\appendix
\section{Prediction interval for the mean gate linewidth of the next five wafers}
\label{app:pred}

\subsection{Problem}

A gate etch is monitored by one linewidth reading per wafer, taken after the etch. The last $n=10$ wafers gave the following readings, which are constructed for this exercise.

\begin{center}
\begin{tabular}{lccccc}
\hline
Wafer & 1 & 2 & 3 & 4 & 5 \\
Linewidth (nm) & 32.4 & 31.6 & 32.9 & 32.1 & 31.8 \\
\hline
Wafer & 6 & 7 & 8 & 9 & 10 \\
Linewidth (nm) & 32.6 & 31.5 & 32.3 & 32.0 & 32.8 \\
\hline
\end{tabular}
\end{center}

The next $m=5$ wafers are to be etched with the same recipe. Take the past readings $X_1,\dots,X_n$ and the future readings $Y_1,\dots,Y_m$ to be mutually independent normal variables with a common mean $\mu$ and a common standard deviation $\sigma>0$, both unknown. The variance $\sigma^2$ belongs to a reading, so it comprises wafer-to-wafer variation and measurement error together. The quantity to be predicted is the mean of the $m$ future readings.

\begin{enumerate}
\item[(a)] Derive an interval, computed from the past readings, that contains the future mean with probability $1-\alpha$. Evaluate it for $\alpha=0.05$.
\item[(b)] Find the probability that the future mean lies in each of four other intervals: the confidence interval for $\mu$, the interval that treats the past mean as if it were $\mu$, the interval that treats the sample standard deviation as if it were $\sigma$, and the prediction interval for a single wafer.
\item[(c)] The five wafers then read 32.7, 33.2, 32.5, 33.1 and 33.0~nm. Test at level $\alpha$ whether the process mean is unchanged. For an assumed $\sigma=0.5$~nm, find the probability that this test detects an assumed shift $\delta=0.5$~nm of the process mean.
\item[(d)] Let the past wafers form one lot and the future wafers another, and let each lot carry an independent normal offset of zero mean and assumed standard deviation $\sigma_L=0.25$~nm. With the same assumed $\sigma$ within a lot, find the probability that the interval of part (a) contains the future mean, and correct its width.
\end{enumerate}

\subsection{Conventions}

Capital letters denote random variables, and $\bar x$, $s$ and $\bar y$ denote the observed values of
\begin{equation}
\bar X=\frac1n\sum_{i=1}^{n}X_i,\qquad
S=\left[\frac{1}{\nu}\sum_{i=1}^{n}(X_i-\bar X)^2\right]^{1/2},\qquad
\bar Y=\frac1m\sum_{j=1}^{m}Y_j ,
\label{eq:pred-stats}
\end{equation}
where $\nu=n-1$ is the number of degrees of freedom. The standard normal density is $\phi(z)=(2\pi)^{-1/2}e^{-z^2/2}$, and its distribution function is $\Phi$. The quantiles $z_p$ of the standard normal distribution and $t_{p,\nu}$ of Student's distribution have probability $p$ below them. The coverage of an interval is the probability that it contains $\bar Y$, taken over the past and the future readings jointly.

\subsection{Solution of part (a)}

\paragraph{The prediction error.}
Predict $\bar Y$ by $\bar X$, with error $D=\bar Y-\bar X$. As a linear combination of independent normal variables, $D$ is normal. Its mean is $\mu-\mu=0$, and the variances of the two independent sample means add:
\begin{equation}
\mathrm{Var}\,D=\frac{\sigma^2}{m}+\frac{\sigma^2}{n}=c^2\sigma^2,
\qquad c=\sqrt{\frac1m+\frac1n}.
\label{eq:pred-var}
\end{equation}
The first term is the scatter of the future mean about $\mu$, and the second is the error made in estimating $\mu$ by $\bar X$. The ratio $V=D/(c\sigma)$ is therefore standard normal. Replacing the unknown $\sigma$ in this ratio by $S$ requires the joint distribution of $V$ and $S$.

\paragraph{Independence of the error and the sample standard deviation.}
Put $Z_i=(X_i-\mu)/\sigma$ and apply the Helmert transformation
\begin{equation}
U_0=\frac{1}{\sqrt n}\sum_{i=1}^{n}Z_i,\qquad
U_k=\frac{Z_1+\dots+Z_k-kZ_{k+1}}{\sqrt{k(k+1)}},\quad k=1,\dots,\nu .
\label{eq:pred-helmert}
\end{equation}
Each row of coefficients has unit length. The coefficients of a row $k\ge1$ sum to zero, so this row is orthogonal to row $0$ and to every later row, each of which is constant over the first $k+1$ positions. The transformation is thus orthogonal: it preserves volume and the sum of squares. The joint density of the $Z_i$ is proportional to $\exp(-\sum_i Z_i^2/2)$, and it follows that the $U_k$ are again independent standard normal variables.

With $\bar Z$ the mean of the $Z_i$, we have $U_0^2=n\bar Z^2$, and hence
\begin{equation}
Q=\frac{\nu S^2}{\sigma^2}=\sum_{i=1}^{n}Z_i^2-n\bar Z^2=\sum_{k=1}^{\nu}U_k^2 .
\label{eq:pred-chi}
\end{equation}
Thus $Q$ has the chi-square distribution with $\nu$ degrees of freedom, whose density at $q>0$ is $q^{\nu/2-1}e^{-q/2}/[2^{\nu/2}\Gamma(\nu/2)]$. The variable $V$ is a function of $U_0$ and the future readings, none of which enters the last sum, so $V$ and $S$ are independent. The substitution $q=\nu w^2$, with $dq=2\nu w\,dw$, gives the density of $W=S/\sigma$:
\begin{equation}
g(w)=\frac{2(\nu/2)^{\nu/2}}{\Gamma(\nu/2)}\,w^{\nu-1}e^{-\nu w^2/2},\qquad w>0 .
\label{eq:pred-g}
\end{equation}

\paragraph{A ratio free of the unknown parameters.}
Both $\mu$ and $\sigma$ drop out of the dimensionless ratio
\begin{equation}
T=\frac{\bar Y-\bar X}{cS}=\frac{V}{W}.
\label{eq:pred-T}
\end{equation}
At fixed $W=w$, the density of $T$ is $w\phi(tw)$, because $V$ is independent of $W$. Averaging over $w$ gives
\begin{equation}
f(t)=\int_0^\infty w\,\phi(tw)\,g(w)\,dw
=\frac{2(\nu/2)^{\nu/2}}{\sqrt{2\pi}\,\Gamma(\nu/2)}\int_0^\infty w^{\nu}e^{-(\nu+t^2)w^2/2}\,dw .
\label{eq:pred-mix}
\end{equation}
The substitution $u=(\nu+t^2)w^2/2$ turns the last integral into $\frac12\Gamma((\nu+1)/2)\,[2/(\nu+t^2)]^{(\nu+1)/2}$, so that
\begin{equation}
f(t)=\frac{\Gamma((\nu+1)/2)}{\sqrt{\nu\pi}\,\Gamma(\nu/2)}\left(1+\frac{t^2}{\nu}\right)^{-(\nu+1)/2}.
\label{eq:pred-f}
\end{equation}
This is Student's density with $\nu=n-1$ degrees of freedom. The number $m$ does not enter $\nu$, since the future readings contribute nothing to $S$.

\paragraph{The interval.}
Since $f$ is even, the probability that $|T|$ does not exceed $\tau\ge0$ is
\begin{equation}
C(\tau)=2\int_0^{\tau}f(t)\,dt ,
\label{eq:pred-C}
\end{equation}
which rises continuously and strictly from $0$ towards $1$. The equation $C(t_*)=1-\alpha$ leaves probability $\alpha/2$ in each tail, so its root is $t_*=t_{1-\alpha/2,\,n-1}$. Solving the inequality $|T|\le t_*$ for $\bar Y$ yields the prediction interval:
\begin{equation}
P\left(|\bar Y-\bar X|\le t_{1-\alpha/2,\,n-1}\,S\,\sqrt{\frac1m+\frac1n}\,\right)=1-\alpha .
\label{eq:pred-result}
\end{equation}
It holds for every $\mu$ and every $\sigma>0$, provided that all readings are independent and normal with the same mean and variance, and that $n\ge2$, $m\ge1$ and $0<\alpha<1$ are fixed in advance.

\paragraph{Numerical values.}
The past readings sum to 322.0~nm, which gives $\bar x=32.20$~nm. Their squared deviations from this mean sum to 2.12~nm$^2$, so
\begin{equation}
s=\sqrt{\frac{ 2.12\ \mathrm{nm}^2 }{ 9 }}=0.4853\ \mathrm{nm},
\qquad c=\sqrt{\frac15+\frac1{10}}=0.5477.
\label{eq:pred-numbers}
\end{equation}
For $\nu=9$, the substitution $t=3\tan\vartheta$ turns $f(t)\,dt$ into $[128/(35\pi)]\cos^8\vartheta\,d\vartheta$. Repeated integration by parts then gives, with $\theta=\arctan(\tau/3)$,
\begin{equation}
C(\tau)=\frac{2}{\pi}\left[\theta+\sin\theta\left(\cos\theta+\frac23\cos^3\theta+\frac{8}{15}\cos^5\theta+\frac{16}{35}\cos^7\theta\right)\right].
\label{eq:pred-nine}
\end{equation}
Setting this equal to 0.95 and solving numerically gives $\theta=0.6461$~rad and $t_*=3\tan\theta=2.262$. The half-width of the interval is
\begin{equation}
h=t_*\,s\,c=2.262\times 0.4853\ \mathrm{nm}\times 0.5477=0.601\ \mathrm{nm},
\label{eq:pred-h}
\end{equation}
and the prediction interval for the mean gate linewidth of the next five wafers is
\begin{equation}
31.60\ \mathrm{nm}\le\bar Y\le 32.80\ \mathrm{nm}.
\label{eq:pred-answer}
\end{equation}

\paragraph{Meaning of the probability.}
Once the past readings are fixed, $\bar Y$ remains normal with mean $\mu$ and variance $\sigma^2/m$. It then falls in the computed interval with the conditional probability
\begin{equation}
P_c=\Phi\left(\frac{\bar x-\mu+h}{\sigma/\sqrt m}\right)-\Phi\left(\frac{\bar x-\mu-h}{\sigma/\sqrt m}\right),
\label{eq:pred-cond}
\end{equation}
which depends on the unknown parameters. With the assumed $\sigma=0.5$~nm, an assumed $\mu=32.2$~nm gives $P_c=0.993$, whereas an assumed $\mu=31.9$~nm gives $P_c=0.911$. These values lie on opposite sides of $1-\alpha$. By the law of total probability, the $1-\alpha$ of Eq.~\eqref{eq:pred-result} is the average of $P_c$ over all past samples.

\subsection{Solution of part (b)}

Each of the four intervals has the form $\bar X\pm bS$ with a constant $b$. By Eq.~\eqref{eq:pred-T}, its coverage is
\begin{equation}
P\left(|\bar Y-\bar X|\le bS\right)=P\left(|T|\le b/c\right)=C(b/c).
\label{eq:pred-cover}
\end{equation}
The confidence interval for $\mu$ has $b=t_*/\sqrt n$, because $\sqrt n(\bar X-\mu)/S=U_0/W$ also has the density \eqref{eq:pred-f}. Treating $\bar X$ as $\mu$ removes the term $1/n$ from $c^2$, and we keep the factor $t_*$ in that case. Treating $S$ as $\sigma$ replaces $t_*$ by $z_{1-\alpha/2}=1.960$. The single-wafer interval is Eq.~\eqref{eq:pred-result} with $m=1$.

\begin{center}
\begin{tabular}{lccc}
\hline
Interval & $b$ & Half-width $bs$ (nm) & Coverage \\
\hline
Prediction, five wafers & $t_*c$ & 0.601 & 0.950 \\
Confidence interval for $\mu$ & $t_*/\sqrt n$ & 0.347 & 0.776 \\
$\bar X$ treated as $\mu$ & $t_*/\sqrt m$ & 0.491 & 0.902 \\
$S$ treated as $\sigma$ & $z_{1-\alpha/2}\,c$ & 0.521 & 0.918 \\
Prediction, one wafer & $t_*\sqrt{1+1/n}$ & 1.152 & 0.998 \\
\hline
\end{tabular}
\end{center}

The first three alternatives fall short of $1-\alpha$. They omit, in turn, the scatter of the future mean, the error of the estimated mean and the error of the estimated standard deviation. The single-wafer interval exceeds $1-\alpha$ because it allows for a future variance $\sigma^2$, whereas the five-wafer mean has variance $\sigma^2/5$.

\subsection{Solution of part (c)}

Reject the hypothesis of an unchanged mean when $\bar Y$ falls outside the prediction interval. By Eq.~\eqref{eq:pred-result}, this rule gives a false alarm with probability $\alpha$. The five new readings have the mean $\bar y=32.90$~nm, which lies above the upper limit in Eq.~\eqref{eq:pred-answer}. The observed value of $T$ is
\begin{equation}
t_{\mathrm{obs}}=\frac{\bar y-\bar x}{cs}=\frac{ 0.700\ \mathrm{nm} }{ 0.2658\ \mathrm{nm} }=2.63,
\label{eq:pred-tobs}
\end{equation}
and the two-sided $p$-value is $1-C(t_{\mathrm{obs}})=0.027$. The hypothesis is rejected at level $\alpha=0.05$. Each of the five readings nevertheless lies inside the single-wafer interval, which runs from 31.05 to 33.35~nm, so comparing them one at a time with that interval would give no signal.

If the future readings have mean $\mu+\delta$ and unchanged variance, the error $D$ has mean $\delta$. Then $T=(V+\lambda)/W$, where $\lambda=\delta/(c\sigma)$ and $V=(D-\delta)/(c\sigma)$ is standard normal and independent of $W$. At fixed $W=w$ there is no signal when $-t_*w-\lambda\le V\le t_*w-\lambda$. Averaging over $w$ gives the probability of detection,
\begin{equation}
P_{\mathrm{det}}=1-\int_0^\infty\left[\Phi(t_*w-\lambda)-\Phi(-t_*w-\lambda)\right]g(w)\,dw .
\label{eq:pred-power}
\end{equation}
The assumed $\delta$ and $\sigma$ give $\lambda=1.826$, and numerical integration gives $P_{\mathrm{det}}=0.372$. In this model, a shift of one standard deviation is thus missed more often than it is detected.

\subsection{Solution of part (d)}

With lot offsets $L_1$ and $L_2$ of variance $\sigma_L^2$, the readings are
\begin{equation}
X_i=\mu+L_1+\epsilon_i,\qquad Y_j=\mu+L_2+\eta_j ,
\label{eq:pred-lots}
\end{equation}
where $\epsilon_i$ and $\eta_j$ have variance $\sigma^2$, and all random terms are independent and normal with zero mean. The offset $L_1$ cancels from every deviation $X_i-\bar X$, so $S/\sigma$ keeps the density \eqref{eq:pred-g}. The error $D=L_2-L_1+\bar\eta-\bar\epsilon$ is still normal with zero mean, and the transformation \eqref{eq:pred-helmert}, applied to $\epsilon_i/\sigma$, shows that it is still independent of $S$. Its variance becomes
\begin{equation}
\mathrm{Var}\,D=c^2\sigma^2+2\sigma_L^2=\rho^2c^2\sigma^2,
\qquad \rho=\sqrt{1+\frac{2\sigma_L^2}{c^2\sigma^2}} .
\label{eq:pred-rho}
\end{equation}
The lot term $2\sigma_L^2$ does not decrease with $n$ or $m$, because all wafers of a lot share one offset. It is now $T/\rho$ that has Student's density, and therefore
\begin{equation}
P\left(|\bar Y-\bar X|\le t_*cS\right)=C(t_*/\rho).
\label{eq:pred-lotcover}
\end{equation}
For the assumed parameters, $c^2\sigma^2=0.075$~nm$^2$ and $2\sigma_L^2=0.125$~nm$^2$, so $\rho=1.633$. The coverage of the interval of part (a) drops from 0.95 to 0.801.

The coverage $C(t_*/\rho)$ of the uncorrected interval is plotted against $\sigma_L$ for the mean of $m=1$, 5 and 25 future wafers, with $n=10$, $\sigma=0.5$~nm and $\alpha=0.05$ held fixed. All three curves start from $1-\alpha$ at $\sigma_L=0$ and fall as the lot offsets grow. The loss is greater for larger $m$, because the interval narrows with $c$ while the lot term $2\sigma_L^2$ stays the same.

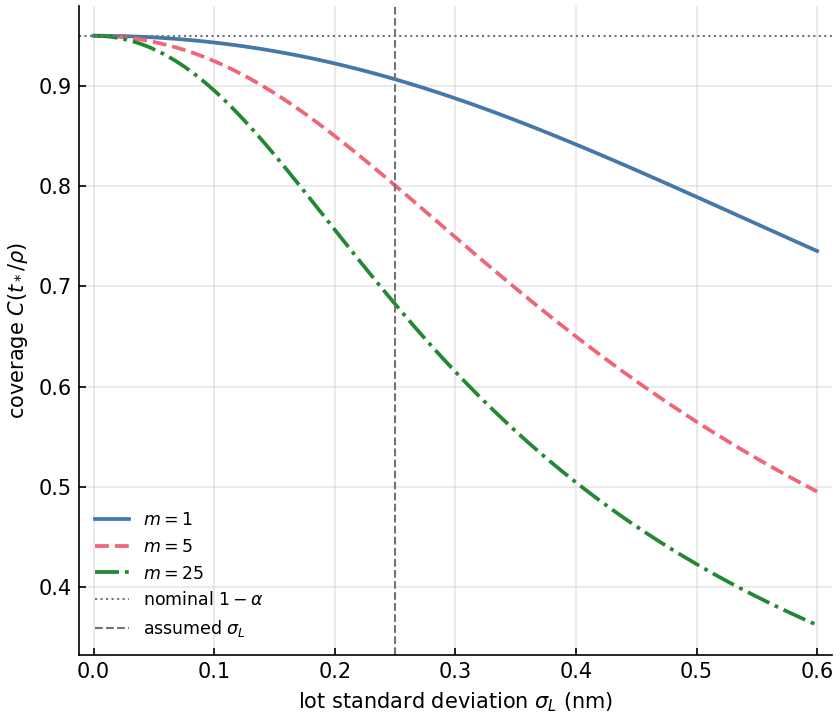

When the ratio $\sigma_L/\sigma$ is known, multiplying the half-width by $\rho$ restores the coverage $1-\alpha$. The corrected half-width is $\rho h=0.982$~nm, and the interval runs from 31.22 to 33.18~nm. It contains the observed $\bar y=32.90$~nm, whose $p$-value becomes $1-C(t_{\mathrm{obs}}/\rho)=0.141$. The same five readings therefore reject an unchanged mean under the model of independent wafers, and do not reject it under the two-lot model with the assumed ratio $\sigma_L/\sigma=0.5$.